# Dry thickness of PMMA films spun from two solvents

## Problem

Two model solutions, PMMA in chlorobenzene (C) and PMMA in anisole (A), are spun at 50 revolutions per second. Each has polymer volume fraction $\phi_0=$ 0.04. The remaining material data are assumed model parameters:

| Quantity | C | A |
|---|---|---|
| Density $\rho$ | 1.0 g/cm³ | 1.0 g/cm³ |
| Initial viscosity $\eta_0$ | 0.010 Pa s | 0.012 Pa s |
| Solvent loss rate $e$ at this speed | 1000 nm/s | 600 nm/s |

Here $e$ is liquid solvent volume lost per area and time. For both solutions, assume $e\propto\omega^{1/2}$, where $\omega$ is the angular speed.

1. Find both dry thicknesses.
2. Find the speed at which A gives the dry thickness that C has at the original speed.

## Solution

**Model.** The film is Newtonian, thin and uniform, with no slip at the wafer and no shear stress at its surface. Viscous and centrifugal forces balance; other forces are omitted. The film starts thick enough for outflow to exceed solvent loss. Outflow acts alone, at constant $\eta_0$ and $\phi_0$, until the two thinning rates are equal. After that, solvent loss acts alone. Volumes add, and the dry film has neither solvent nor pores.

**Step 1: outflow.** At radius $r$ and height $z$, the radial velocity $v$ obeys

$$\eta_0\frac{\partial^2 v}{\partial z^2}=-\rho\omega^2 r,\qquad v=\frac{\rho\omega^2 r}{\eta_0}\left(hz-\frac{z^2}{2}\right).$$

Integrating from $0$ to $h$ gives the flux per unit circumference, $q=\rho\omega^2rh^3/(3\eta_0)$. Volume conservation then gives

$$-\left.\frac{dh}{dt}\right|_{\text{flow}}=\frac1r\frac{\partial(rq)}{\partial r}=\frac{2\rho\omega^2h^3}{3\eta_0}.$$

**Pause and predict:** what fixes the wet thickness $h_c$ at which outflow stops?

**Step 2: crossover.** Set the flow thinning rate equal to $e$. From then on the polymer volume per area, $\phi_0h_c$, stays on the wafer:

$$h_c=\left(\frac{3\eta_0e}{2\rho\omega^2}\right)^{1/3},\qquad h_f=\phi_0h_c.$$

**Step 3: numbers.** The angular speed is $\omega=2\pi\times$ 50 s⁻¹ = 314 s⁻¹. For C,

$h_c^3$ = 3 × (0.010 Pa s) × (1000 nm/s) / [2 × (1.0 g/cm³) × (314 s⁻¹)²] = 1.52 × 10¹¹ nm³.

The units reduce to a volume because Pa s · m/s = kg/s², and dividing by kg/(m³ s²) leaves m³.

**Pause and predict:** A is more viscous but loses solvent more slowly. Which dry film is thicker?

The product $\eta_0e$ decides, since the other factors are equal. It is smaller for A:

| Solution | $h_c$ | $h_f$ |
|---|---|---|
| C | 5340 nm | **213 nm** |
| A | 4780 nm | **191 nm** |

**Pause and predict:** must A spin faster or slower to match C?

**Step 4: matching speed.** With $e\propto\omega^{1/2}$,

$$h_f\propto\left(\frac{\omega^{1/2}}{\omega^2}\right)^{1/3}=\omega^{-1/2}.$$

A must therefore spin slower. With $f$ the original speed in revolutions per second,

$$f_A=f\left(\frac{h_{f,A}}{h_{f,C}}\right)^2,$$

so $f_A$ = (50 s⁻¹) × (191 nm / 213 nm)² = **40.2 revolutions per second**.

**Check.** At this speed A's loss rate is 538 nm/s. Putting it and the new angular speed into the formula of Step 2 gives $h_f$ = 213 nm, the thickness of C. These values belong to the model with its assumed parameters.

The dry thickness $h_f$ is plotted against spin speed for both solutions, with $\phi_0=$ 0.04, the tabulated densities and viscosities held fixed, and $e\propto\omega^{1/2}$ scaled from the tabulated loss rates at 50 revolutions per second. Both curves fall as the speed rises, and A lies below C throughout. The curve for A meets the horizontal line at 213 nm, the thickness of C at the original speed, when A spins at 40.2 revolutions per second.

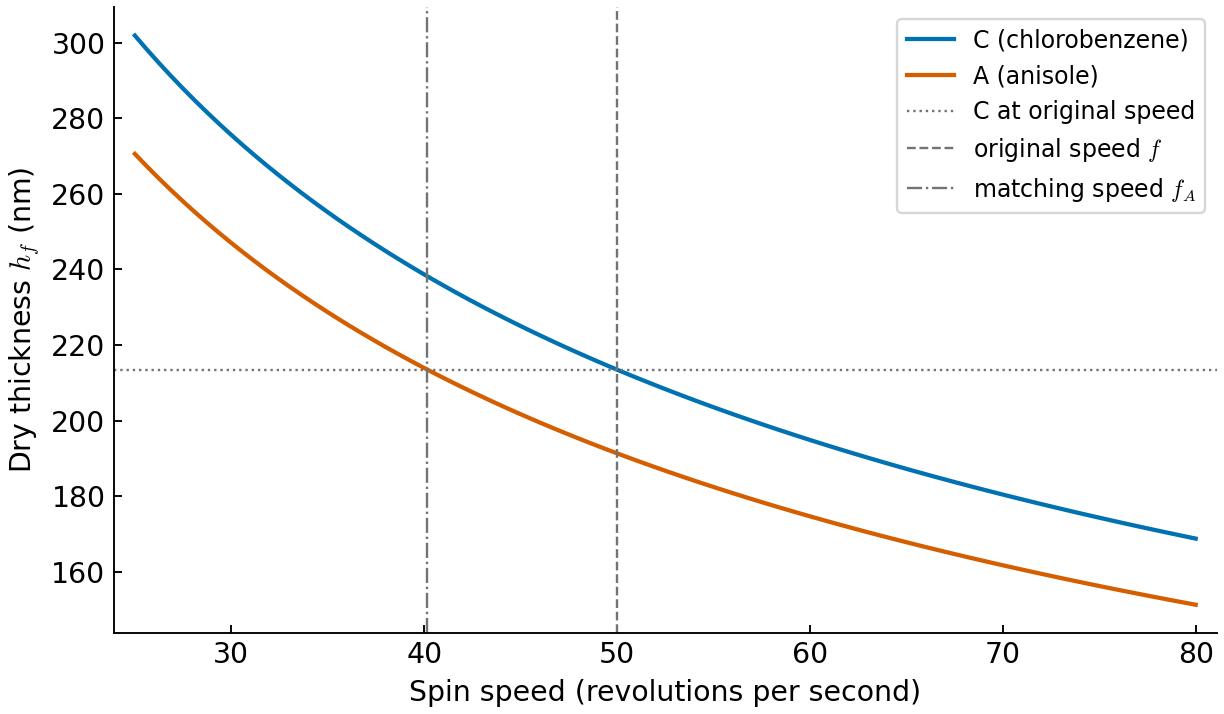

